# Sharp-front infiltration depth with precursor storage

## Statement and conventions

I treat a resist film hardened by alumina infiltration. An aluminium precursor diffuses in from the gas, and the film captures it at fixed sites. A later oxidant step turns the captured aluminium into alumina where it sits. The depth of hardening is then the depth $X$ to which the sites are filled during the precursor dose. I take the purge after the dose to remove free precursor without further capture.

Conventions:

- $x$ is the distance into the film from the surface exposed to gas, and $t$ is the time since the dose began.
- $c(x,t)$ is the number of free, mobile precursor molecules per volume of film. Captured molecules are not counted in $c$.
- $C_s$ is the value of $c$ just inside the surface, constant for $t>0$.
- $N$ is the number of capture sites per volume of film. Each site takes one molecule and keeps it.
- $D$ is the diffusion coefficient of free precursor, the same before and after the sites are filled.

The film starts empty, and capture is instantaneous. A free molecule therefore cannot coexist with an empty site. This divides the film in two: for $x<X(t)$ all sites are full and $c>0$, while for $x>X(t)$ all sites are empty and $c=0$. The film is thicker than $X$ at all times considered.

The result I want is

$$X=2\lambda\sqrt{Dt},\qquad \sqrt{\pi}\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\frac{C_s}{N},$$

with the limit

$$X\to\sqrt{\frac{2DC_st}{N}}\qquad\text{for } C_s/N\to0 .$$

"Storage" means the free precursor that resides between the surface and the front. It has to be supplied along with the captured precursor.

## Route 1: diffusion behind a moving boundary

**Equations.** Behind the front there are no empty sites, so free precursor obeys plain diffusion:

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad 0<x<X(t),\qquad c(0,t)=C_s,\qquad c(X,t)=0 .$$

One more condition fixes the motion of the front. In a time $dt$ the front advances by $dX$ and fills $N\,dX$ sites per area. These molecules arrive by diffusion from behind, in the amount $-D\,(\partial c/\partial x)\,dt$ per area. Since $c=0$ at the front, the newly covered slice holds no free precursor to first order in $dX$. Hence

$$N\frac{dX}{dt}=-D\left.\frac{\partial c}{\partial x}\right|_{x=X^-}.$$

**Reduction to one variable.** The equations for $c/C_s$ and $X$ contain only $D$ and the ratio $C_s/N$, which supply no length and no time separately. I therefore look for a profile that depends on one dimensionless combination:

$$c=C_sf(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}} .$$

The derivatives are

$$\frac{\partial c}{\partial t}=-\frac{C_s\eta}{2t}f',\qquad \frac{\partial^2c}{\partial x^2}=\frac{C_s}{4Dt}f'' ,$$

and the diffusion equation becomes

$$f''=-2\eta f' .$$

Integrating once gives $f'=-a\,e^{-\eta^2}$ with a constant $a$. Integrating again with $f(0)=1$ gives

$$f=1-\frac{\sqrt\pi}{2}\,a\operatorname{erf}\eta .$$

For $a>0$ this function decreases steadily, so it has at most one zero. The front sits at that zero. Calling it $\eta=\lambda$, I get $X=2\lambda\sqrt{Dt}$ with constant $\lambda$. The condition $f(\lambda)=0$ fixes $a=2/(\sqrt\pi\operatorname{erf}\lambda)$, and the profile is

$$c=C_s\left[1-\frac{\operatorname{erf}\!\big(x/2\sqrt{Dt}\big)}{\operatorname{erf}\lambda}\right],\qquad 0<x<X .$$

**Flux balance.** The flux arriving at the front is

$$-D\left.\frac{\partial c}{\partial x}\right|_{X^-}=\frac{DC_s}{2\sqrt{Dt}}\,\frac{2e^{-\lambda^2}}{\sqrt\pi\operatorname{erf}\lambda}=C_s\sqrt{\frac Dt}\,\frac{e^{-\lambda^2}}{\sqrt\pi\operatorname{erf}\lambda}.$$

The rate of capture is

$$N\frac{dX}{dt}=N\lambda\sqrt{\frac Dt}.$$

Both sides vary as $t^{-1/2}$, so the time cancels. What remains is

$$\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\frac{C_s}{N}.$$

The left side rises continuously from zero to infinity as $\lambda$ runs from zero to infinity. Each positive $C_s/N$ therefore gives one $\lambda$.

## Route 2: a moving sink in a half-space

Here I don't solve a differential equation on the growing interval. I extend the medium to all $x>0$, treat capture as a travelling sink, and superpose the responses to the surface and to the sink.

**One conservation law for the whole half-space.** With the unit step $\Theta$, the total density of precursor is $c+N\,\Theta(X-x)$. Transport occurs through free molecules alone, so

$$\frac{\partial}{\partial t}\big[c+N\,\Theta(X(t)-x)\big]=D\frac{\partial^2c}{\partial x^2}.$$

Differentiating the step gives

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}-N\dot X(t)\,\delta\big(x-X(t)\big),\qquad x>0 .$$

The front is a plane sink of strength $N\dot X$ per area.

**Superposition.** Without the sink, the surface value $C_s$ produces $C_s\operatorname{erfc}(x/2\sqrt{Dt})$. A unit plane source released at $x'$, with $c=0$ held at the surface, produces after a time $s$

$$G(x,x',s)=\frac{1}{\sqrt{4\pi Ds}}\left[e^{-(x-x')^2/4Ds}-e^{-(x+x')^2/4Ds}\right].$$

The second term is the image that keeps $G$ at zero on $x=0$. By linearity,

$$c(x,t)=C_s\operatorname{erfc}\frac{x}{2\sqrt{Dt}}-N\int_0^t\dot X(\tau)\,G\big(x,X(\tau),t-\tau\big)\,d\tau .$$

This holds for any prescribed motion of the sink. The physical motion is selected by $c(X(t),t)=0$, which is an integral equation for $X$:

$$C_s\operatorname{erfc}\frac{X(t)}{2\sqrt{Dt}}=N\int_0^t\dot X(\tau)\,G\big(X(t),X(\tau),t-\tau\big)\,d\tau .$$

**Trial motion.** I insert $X(\tau)=2\lambda\sqrt{D\tau}$ and set $r=\sqrt{\tau/t}$. Then

$$\dot X\,d\tau=2\lambda\sqrt{Dt}\,dr,\qquad \frac{[X(t)\mp X(\tau)]^2}{4D(t-\tau)}=\lambda^2\frac{(1\mp r)^2}{1-r^2}=\lambda^2\frac{1\mp r}{1\pm r}.$$

The prefactor of $G$ is $1/\big(2\sqrt{\pi Dt}\sqrt{1-r^2}\big)$. All factors of $t$ cancel, which shows that the trial motion can satisfy the equation at every time. The condition is now

$$C_s\operatorname{erfc}\lambda=\frac{N\lambda}{\sqrt\pi}\,J,\qquad J=\int_0^1\frac{dr}{\sqrt{1-r^2}}\left[e^{-\lambda^2(1-r)/(1+r)}-e^{-\lambda^2(1+r)/(1-r)}\right].$$

**The integral.** I substitute $w=\sqrt{(1-r)/(1+r)}$. Then $dr/\sqrt{1-r^2}=-2\,dw/(1+w^2)$, and $w$ runs from 1 to 0. The first exponential becomes $e^{-\lambda^2w^2}$ and the second $e^{-\lambda^2/w^2}$. In the second term I replace $w$ by $1/w$, which leaves the form $dw/(1+w^2)$ and moves the range to $1<w<\infty$. This gives

$$J=2e^{\lambda^2}(A-B),$$

$$A=\int_0^1\frac{e^{-\lambda^2(1+w^2)}}{1+w^2}\,dw,\qquad B=\int_1^\infty\frac{e^{-\lambda^2(1+w^2)}}{1+w^2}\,dw .$$

Differentiation with respect to $\lambda$ removes the denominators:

$$\frac{dA}{d\lambda}=-2\lambda e^{-\lambda^2}\int_0^1e^{-\lambda^2w^2}dw=-\sqrt\pi\,e^{-\lambda^2}\operatorname{erf}\lambda=-\frac{\pi}{4}\frac{d}{d\lambda}\operatorname{erf}^2\lambda ,$$

$$\frac{dB}{d\lambda}=-\sqrt\pi\,e^{-\lambda^2}\operatorname{erfc}\lambda=\frac{\pi}{4}\frac{d}{d\lambda}\operatorname{erfc}^2\lambda .$$

At $\lambda=0$ the first integral is $A=\pi/4$. For $\lambda\to\infty$ the second one vanishes. Therefore

$$A=\frac\pi4\big(1-\operatorname{erf}^2\lambda\big),\qquad B=\frac\pi4\operatorname{erfc}^2\lambda .$$

With $\operatorname{erfc}\lambda=1-\operatorname{erf}\lambda$ the difference is

$$A-B=\frac\pi4\operatorname{erfc}\lambda\,\big(1+\operatorname{erf}\lambda-\operatorname{erfc}\lambda\big)=\frac\pi2\operatorname{erf}\lambda\operatorname{erfc}\lambda ,$$

so that

$$J=\pi e^{\lambda^2}\operatorname{erf}\lambda\operatorname{erfc}\lambda .$$

**Result.** The integral equation reads

$$C_s\operatorname{erfc}\lambda=N\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda\operatorname{erfc}\lambda .$$

Since $\operatorname{erfc}\lambda>0$, I can divide by it and obtain

$$\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\frac{C_s}{N}.$$

**No precursor ahead of the sink.** I still have to show that $c=0$ everywhere beyond $X$, since the integral equation imposed it at $X$ alone. Define

$$E(t)=\frac12\int_X^\infty c^2\,dx .$$

Ahead of the sink $c$ obeys plain diffusion, vanishes at $X$ and decays for large $x$. Integration by parts gives

$$\frac{dE}{dt}=-D\int_X^\infty\left(\frac{\partial c}{\partial x}\right)^2dx\le0 .$$

For the motion found above, $c$ depends on $x/\sqrt{Dt}$ alone, so $E$ is proportional to $\sqrt t$ and tends to zero at the start. A non-negative quantity that starts at zero and cannot grow stays zero. Hence $c=0$ for $x>X$, and the added half-space beyond the front has no influence on the answer.

## The limit of small storage

Let $S=C_s/N$ and $g(\lambda)=\sqrt\pi\,e^{\lambda^2}\operatorname{erf}\lambda$, so that $\lambda g=S$. Differentiation gives

$$g'=2+2\lambda g,\qquad g(0)=0 .$$

For small $\lambda$ this yields $g=2\lambda+\tfrac43\lambda^3+O(\lambda^5)$. With $y=2\lambda^2$ the condition becomes

$$S=y+\frac{y^2}{3}+O(y^3),\qquad\text{so}\qquad y=S-\frac{S^2}{3}+O(S^3).$$

Since $X=\sqrt{2yDt}$,

$$X=\sqrt{\frac{2DC_st}{N}}\left[1-\frac{C_s}{6N}+O\!\left(\frac{C_s^2}{N^2}\right)\right].$$

The leading term is the stated limit. The sign of the correction holds beyond the expansion. For $\lambda>0$ the equation for $g$ gives $g'>2$, hence $g>2\lambda$ and $S>2\lambda^2$. The depth is therefore smaller than $\sqrt{2DC_st/N}$ for every positive $C_s/N$.

The limiting formula runs increasingly above the depth with storage as $C_s/N$ grows, while the first correction follows that depth closely at small ratios and then falls below it. The curves give $X/\sqrt{Dt}$ against $C_s/N$, a scaling that makes them independent of $D$ and $t$.

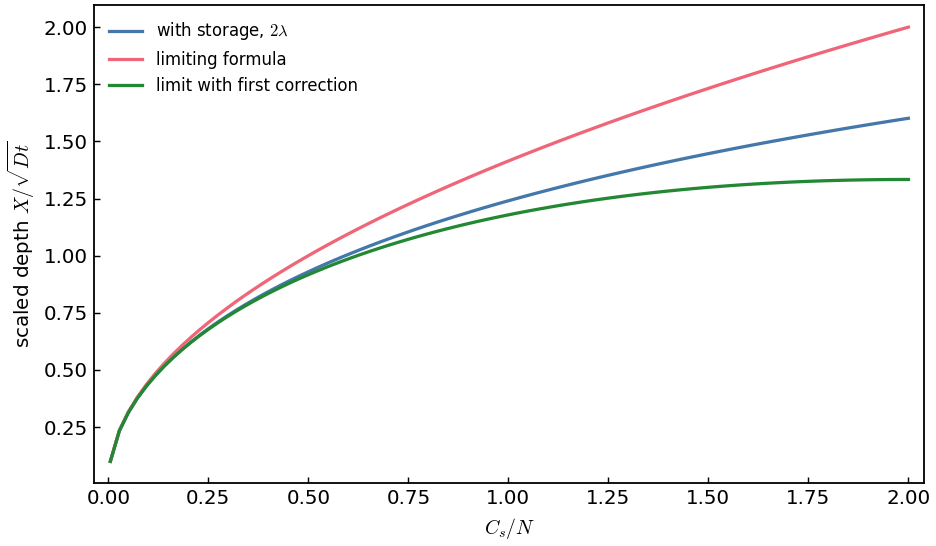

The conservation law of Route 2 shows where the difference goes. I multiply it by $x$ and integrate over the half-space. The right side gives $D[x\,\partial c/\partial x-c]_0^\infty=DC_s$. Integrating over time from the empty film,

$$\frac{NX^2}{2}+\int_0^Xx\,c\,dx=DC_st .$$

Dropping the integral returns the limit. The integral is the first moment of the stored precursor, and it is positive.

The amount stored follows from the profile of Route 1. Per area,

$$\int_0^Xc\,dx=\frac{2C_s\sqrt{Dt}}{\sqrt\pi\operatorname{erf}\lambda}\big(1-e^{-\lambda^2}\big),\qquad NX=\frac{2C_s\sqrt{Dt}}{\sqrt\pi\operatorname{erf}\lambda}\,e^{-\lambda^2}.$$

The second expression uses the equation for $\lambda$. The free share of all precursor taken up is thus $1-e^{-\lambda^2}$, independent of time.

## A model resist film

I take a model film 100 nm thick and a precursor dose of 100 s. The parameters are assumed:

- diffusion coefficient $D$: 10⁻¹² cm²/s
- surface concentration $C_s$: 5 × 10²⁰ cm⁻³
- site density $N$: 2 × 10²¹ cm⁻³

The ratio $C_s/N$ is 0.250, and the root is $\lambda$ = 0.3401. The results for this model are:

- The depth with storage is 68.0 nm, which is less than the film thickness.
- The limiting formula gives 70.7 nm.
- The limiting formula with its first correction gives 67.8 nm.
- The captured amount is 1.36 × 10¹⁶ molecules per cm².
- The free share of the uptake is 0.109.

Setting $X$ equal to the thickness $L$ gives the dose needed to reach the back of the film:

$$t_L=\frac{L^2}{4\lambda^2D}.$$

This is 216 s with storage. The limiting formula gives $NL^2/(2DC_s)$, or 200 s, and so underestimates the dose. Twice the thickness needs four times the dose, because $\lambda$ does not depend on $L$.

## What each route assumes

**Both routes** assume one-dimensional transport, constant $D$, constant $C_s$ from $t=0$, uniform $N$, an empty film at the start, and instantaneous irreversible capture of one molecule per site. Both construct a solution that starts from $X(0)=0$. Identifying it with the infiltration takes as a premise that these conditions determine the motion uniquely.

**Route 1** adds the similarity form $c=C_sf(\eta)$ and a separate flux balance at the front. It uses $D$ in the filled region alone. If $D$ depended on $c$, the similarity variable would survive: with a constant reference value $D_0$ in $\eta$, the profile would obey $[(D/D_0)f']'=-2\eta f'$. The error function would then no longer be its general solution. If $C_s$ varied in time, $c$ would vary at the fixed value $\eta=0$, so it could not be a function of $\eta$ alone, and this reduction would be lost.

**Route 2** adds linearity, since it superposes the surface response and the sink response. It also assigns the same $D$ to the region ahead of the front, a choice that the proof of $c=0$ there makes harmless. It needs no separate flux balance. Integrating the sink equation across $X$ gives $D[\partial c/\partial x]_{X^-}^{X^+}=N\dot X$, and the gradient ahead is zero, so the balance follows. The square-root motion enters as a trial and is confirmed by the cancellation of $t$.

Route 2 tolerates a varying surface concentration up to the integral equation. The surface term is then replaced by

$$C_s(0)\operatorname{erfc}\frac{x}{2\sqrt{Dt}}+\int_0^t\dot C_s(\tau)\operatorname{erfc}\frac{x}{2\sqrt{D(t-\tau)}}\,d\tau ,$$

while the sink term keeps its form. A concentration-dependent $D$ removes the superposition on which this route rests. The two derivations therefore lean on different properties of the same model: Route 1 on its scaling, Route 2 on its linearity.